# Barrier fluctuation from discrete dopants in a short multigate channel

A gated channel of length $L$ and cross-section $A$ holds a random number of dopants at random positions. This guide derives the variance of the potential at the middle of the channel and relates it to the barrier that electrons must cross. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The symbol $q>0$ is the elementary charge, and $\varepsilon$ is the absolute permittivity of the channel, that is, the relative value times $\varepsilon_0$. The potential $\phi(x)$ is averaged over the cross-section and measured from the effective gate potential.

1. **Electrostatics.** The potential obeys the scale-length equation
$$\phi''-\frac{\phi}{s^2}=-\frac{\rho}{\varepsilon},$$
where the constant length $s$ describes the coupling to the gate.
2. **Contacts.** Source and drain are held at the same fixed potential, $\phi(0)=\phi(L)=\phi_c$.
3. **Charge.** Mobile charge in the channel is set to zero. Each dopant is a donor of charge $+q$, and its charge enters through its average over the cross-section. A donor at $x'$ therefore contributes $\rho(x)=(q/A)\,\delta(x-x')$.
4. **Statistics.** The number $M$ of donors in the channel is Poisson distributed with mean $\lambda=NAL$, where $N$ is the mean density. Given $M$, the positions are independent and uniform on $0<x<L$.

For acceptors, $q$ changes sign in the charge density. The variance contains $q^2$ and stays the same.

## 2. Separate the random part

The equation is linear, so the potential is a sum of two parts. One part satisfies the equation without charge and takes the value $\phi_c$ at both contacts. It is not random. The other part carries the dopants.

**Predict:** what boundary values must the dopant part have?

It must vanish at both ends, because the first part already supplies the full contact potential. The response to one donor is therefore $(q/\varepsilon A)\,G(x,x')$, where
$$-G''+\frac{G}{s^2}=\delta(x-x'),\qquad G(0,x')=G(L,x')=0,$$
and primes on $G$ denote derivatives with respect to $x$.

This problem has at most one solution. The difference $D$ of two solutions satisfies $-D''+D/s^2=0$ and vanishes at the ends. Multiplying by $D$ and integrating by parts gives
$$\int_0^L\left(D'^2+\frac{D^2}{s^2}\right)dx=0,$$
which forces $D=0$.

## 3. Response to one dopant

Away from $x'$ the equation is $G''=G/s^2$. The solution that vanishes at the source is proportional to $\sinh(x/s)$, and the one that vanishes at the drain is proportional to $\sinh((L-x)/s)$. Continuity at $x'$ is ensured by writing
$$G=C\begin{cases}\sinh(x/s)\,\sinh((L-x')/s), & x\le x',\\[2pt] \sinh(x'/s)\,\sinh((L-x)/s), & x\ge x'.\end{cases}$$

**Predict:** which condition fixes $C$?

Integrate the equation across a vanishingly small interval around $x'$. The term $G/s^2$ is bounded and contributes nothing in the limit, so the slope must jump:
$$G'(x'^-)-G'(x'^+)=1.$$
Inserting the two branches gives
$$\frac{C}{s}\left[\cosh\frac{x'}{s}\sinh\frac{L-x'}{s}+\sinh\frac{x'}{s}\cosh\frac{L-x'}{s}\right]=\frac{C}{s}\sinh\frac{L}{s}=1,$$
by the addition theorem for the hyperbolic sine. Hence $C=s/\sinh(L/s)$.

Now place the observer at $x=L/2$. For a donor in the left half, $x'\le L/2$, the second branch applies:
$$G(L/2,x')=\frac{s\,\sinh(x'/s)\,\sinh(L/2s)}{\sinh(L/s)}=\frac{s\,\sinh(x'/s)}{2\cosh(L/2s)}.$$
The last step uses $\sinh(L/s)=2\sinh(L/2s)\cosh(L/2s)$. For a donor in the right half, the first branch gives the same expression with $x'$ replaced by $L-x'$. With $u=\min(x',L-x')$, the distance to the nearer contact, both cases read
$$w(x')=\frac{q}{\varepsilon A}\,G(L/2,x')=\frac{q\,s}{2\varepsilon A}\,\frac{\sinh(u/s)}{\cosh(L/2s)}.$$
This weight $w$ is the shift of the midpoint potential caused by one donor at $x'$.

**Predict:** where does a donor matter most, and by how much?

The weight grows with $u$, so its maximum lies at the midpoint, $u=L/2$:
$$w_{\max}=\frac{q\,s}{2\varepsilon A}\tanh\frac{L}{2s}.$$
A donor at a contact has weight zero, since the contact potential is fixed.

## 4. From one dopant to a random set

The dopant part of the midpoint potential is
$$\phi_m=\sum_{i=1}^{M}w(X_i),$$
with both $M$ and the positions $X_i$ random. Let $\langle\cdot\rangle$ denote the average over one uniformly distributed position, so that $\langle w^2\rangle=\frac1L\int_0^L w^2\,dx'$.

**Predict:** there are two sources of variance. What are they?

At fixed $M$ the positions vary. The $M$ independent terms then have total variance $M\left(\langle w^2\rangle-\langle w\rangle^2\right)$. In addition, the conditional mean $M\langle w\rangle$ varies because $M$ does. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:
$$\operatorname{Var}\phi_m=\lambda\left(\langle w^2\rangle-\langle w\rangle^2\right)+\operatorname{Var}(M)\,\langle w\rangle^2 .$$
A Poisson number has $\operatorname{Var}(M)=\lambda$, so the terms in $\langle w\rangle^2$ cancel:
$$\operatorname{Var}\phi_m=\lambda\langle w^2\rangle=NA\int_0^L w(x')^2\,dx'=\frac{q^2N}{\varepsilon^2A}\,J,\qquad J=\int_0^L G(L/2,x')^2\,dx'.$$

One factor $A$ comes from the number of donors per length, and $A^{-2}$ comes from the squared weight. Together they leave $1/A$.

## 5. The integral

The two halves of the channel contribute equally, so
$$J=2\cdot\frac{s^2}{4\cosh^2(L/2s)}\int_0^{L/2}\sinh^2\frac{u}{s}\,du.$$

**Predict:** which identity makes the integral elementary?

Use $\sinh^2 y=\tfrac12(\cosh 2y-1)$:
$$\int_0^{L/2}\sinh^2\frac{u}{s}\,du=\frac12\left[\frac{s}{2}\sinh\frac{2u}{s}-u\right]_0^{L/2}=\frac14\left[s\sinh\frac{L}{s}-L\right].$$
Therefore
$$J=\frac{s^2\left[s\sinh(L/s)-L\right]}{8\cosh^2(L/2s)},$$
and the main result is
$$\boxed{\operatorname{Var}\phi_m=\frac{q^2N\,s^2\left[s\sinh(L/s)-L\right]}{8\,\varepsilon^2A\cosh^2(L/2s)}}$$

The factor $J$ has the dimension of length cubed. Then $q^2NJ/(\varepsilon^2A)$ has the dimension of $\left[q/(\varepsilon\cdot\text{length})\right]^2$, a squared potential.

## 6. Long and short channels

Set $\ell=L/s$ and use $\sinh\ell=2\sinh(\ell/2)\cosh(\ell/2)$. The result becomes
$$\operatorname{Var}\phi_m=\frac{q^2Ns^3}{4\varepsilon^2A}\,r(\ell),\qquad r(\ell)=\tanh\frac{\ell}{2}-\frac{\ell}{2\cosh^2(\ell/2)}.$$

**Predict:** what happens when $L$ grows at fixed $s$, $N$ and $A$?

For $\ell\to\infty$ the hyperbolic tangent tends to 1, while the second term tends to zero because the denominator grows exponentially. Thus
$$\operatorname{Var}\phi_m\to\frac{q^2N\,s^3}{4\varepsilon^2A}.$$
The length drops out: donors much farther than $s$ from the midpoint have exponentially small weight.

The approach to this limit is from below and monotonic. Differentiating, the two terms $\pm1/\left(2\cosh^2(\ell/2)\right)$ cancel, leaving
$$\frac{dr}{d\ell}=\frac{\ell}{2}\,\frac{\tanh(\ell/2)}{\cosh^2(\ell/2)}>0\quad\text{for }\ell>0.$$
At fixed $s$, $N$ and $A$, nearer contacts therefore reduce the midpoint variance.

For $L\ll s$, expand $s\sinh(L/s)-L\approx L^3/(6s^2)$ and $\cosh^2(L/2s)\approx1$. Then
$$\operatorname{Var}\phi_m\approx\frac{q^2NL^3}{48\,\varepsilon^2A}.$$
The scale length has disappeared, so to leading order the two contacts alone set the screening. You can confirm the factor directly. Without the gate term the response is $G(L/2,x')=u/2$, and $2\int_0^{L/2}(u/2)^2du=L^3/48$.

Channel length $L$, in units of $s$, is the varied parameter in the plot of $\operatorname{Var}\phi_m$ divided by its long-channel limit, with $s$, $N$, $A$ and $\varepsilon$ held fixed. The full result follows the cubic law in short channels, then bends away from it and levels off at the long-channel limit. It stays below both approximations throughout the plotted range.

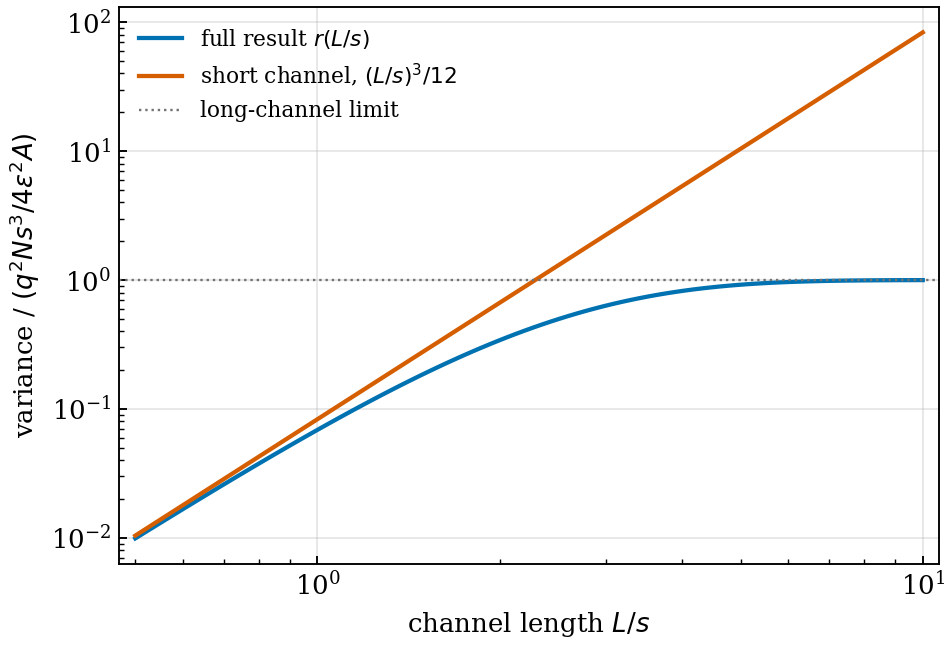

## 7. Check the mean by a second route

**Predict:** can the same weight reproduce the potential of a uniform charge density $qN$?

The mean of the random sum is
$$\lambda\langle w\rangle=NA\int_0^Lw\,dx'=\frac{qNs^2}{\varepsilon}\left[1-\frac{1}{\cosh(L/2s)}\right].$$
Alternatively, solve the scale-length equation with $\rho=qN$ and the actual contact potential. With $\phi_\infty=qNs^2/\varepsilon$, the solution is
$$\bar\phi(x)=\phi_\infty+(\phi_c-\phi_\infty)\frac{\cosh((x-L/2)/s)}{\cosh(L/2s)}.$$
The constant $\phi_\infty$ balances the charge, the hyperbolic cosine solves the equation without charge, and both ends give $\phi_c$. Setting $\phi_c=0$ and $x=L/2$ returns the mean found from the weights.

## 8. Why the midpoint represents the barrier

Electron potential energy is $-q\phi$, so the top of the electron barrier is the minimum of $\phi$. Assume $\phi_c>\phi_\infty$. The mean potential $\bar\phi$ then has its minimum at $x_m=L/2$.

**Predict:** a particular set of donors adds a deviation $\eta(x)$ to $\bar\phi(x)$, and the minimum moves sideways. Does this movement change the barrier height to first order in $\eta$?

It does not. Since $\cosh y\ge1+y^2/2$,
$$\bar\phi(x)\ge\bar\phi(x_m)+\frac{\kappa}{2}(x-x_m)^2,\qquad \kappa=\frac{\phi_c-\phi_\infty}{s^2\cosh(L/2s)}>0.$$
For a finite number of donors, $\eta$ is continuous with bounded slope. Let $g$ be a bound on $|\eta'|$. Then $\eta(x)\ge\eta(x_m)-g|x-x_m|$. Adding the inequalities and minimising the right-hand side over $|x-x_m|$ yields
$$\bar\phi(x_m)+\eta(x_m)-\frac{g^2}{2\kappa}\le\min_x\left[\bar\phi(x)+\eta(x)\right]\le\bar\phi(x_m)+\eta(x_m).$$
If $\eta$ is scaled by a small factor, $g^2$ scales with the square of that factor. To first order, the barrier height thus changes by $-q\,\eta(L/2)$. The corresponding standard deviation is
$$\sigma_B=q\,\sigma_\phi,\qquad \sigma_\phi=\sqrt{\operatorname{Var}\phi_m}.$$

## 9. Check the variance with sine modes

The functions $\psi_n(x)=\sqrt{2/L}\,\sin(n\pi x/L)$, $n=1,2,\dots$, form a complete orthonormal set and vanish at both contacts. The operator $-d^2/dx^2+1/s^2$ multiplies $\psi_n$ by $\mu_n=(n\pi/L)^2+1/s^2$. Consequently
$$G(L/2,x')=\sum_{n=1}^{\infty}\frac{\psi_n(L/2)\,\psi_n(x')}{\mu_n}.$$

**Predict:** which modes survive in $J$?

By Parseval's theorem, $J=\sum_n\psi_n(L/2)^2/\mu_n^2$. Even modes have a node at the midpoint, while odd modes have $\psi_n(L/2)^2=2/L$. Thus
$$J=\frac{2}{L}\sum_{n=1,3,5,\dots}\frac{1}{\left[(n\pi/L)^2+1/s^2\right]^2}.$$
This form does not use the hyperbolic integral and provides a separate numerical check.

## 10. Numerical illustration: a germanium nanowire

Take a nanowire with $s=$ 5 nm and $L=$ 15 nm. The model assumes a cross-section $A=$ 50 nm² and a mean donor density $N=$ 2 × 10¹⁸ cm⁻³. For the permittivity it uses the bulk static dielectric constant of germanium, 16.2 at 300 K (compiled value, Ioffe Institute), and assumes that this value applies in the wire.

**Predict:** how many donors does the channel contain on average?

The mean number is $\lambda=NAL=$ 1.50. A single donor at the midpoint shifts the potential there by $w_{\max}=$ 50.6 mV.

The length ratio is $L/s=$ 3. The closed formula gives $J/s^3=$ 0.15852, and the sine series truncated after 301 odd modes gives 0.15852. The variance formula then yields

| Quantity | Model value |
|---|---|
| $\sigma_\phi$ for the given length | 31.4 mV |
| $\sigma_\phi$ in the long-channel limit | 39.5 mV |
| variance ratio $r(L/s)$ | 0.634 |
| first-order barrier spread $\sigma_B$ | 31.4 meV |

**Predict:** may $\sigma_\phi$ be read as the width of a Gaussian distribution here?

It may not. The probability of finding no donor in the channel is $e^{-\lambda}=$ 0.223. In all those channels the dopant part of the midpoint potential is zero, so a finite fraction of the distribution sits at a single value. A Gaussian with nonzero width has no such concentrated fraction. The standard deviation remains well defined, since its derivation used the Poisson number and the independent positions, without any Gaussian assumption.

For this model wire, the midpoint potential therefore has a standard deviation of 31.4 mV. The assumed cross-section and donor density enter through $\sigma_\phi\propto\sqrt{N/A}$ at fixed $s$, $L$ and $\varepsilon$: four times the donor density would double the spread, and four times the cross-section would halve it.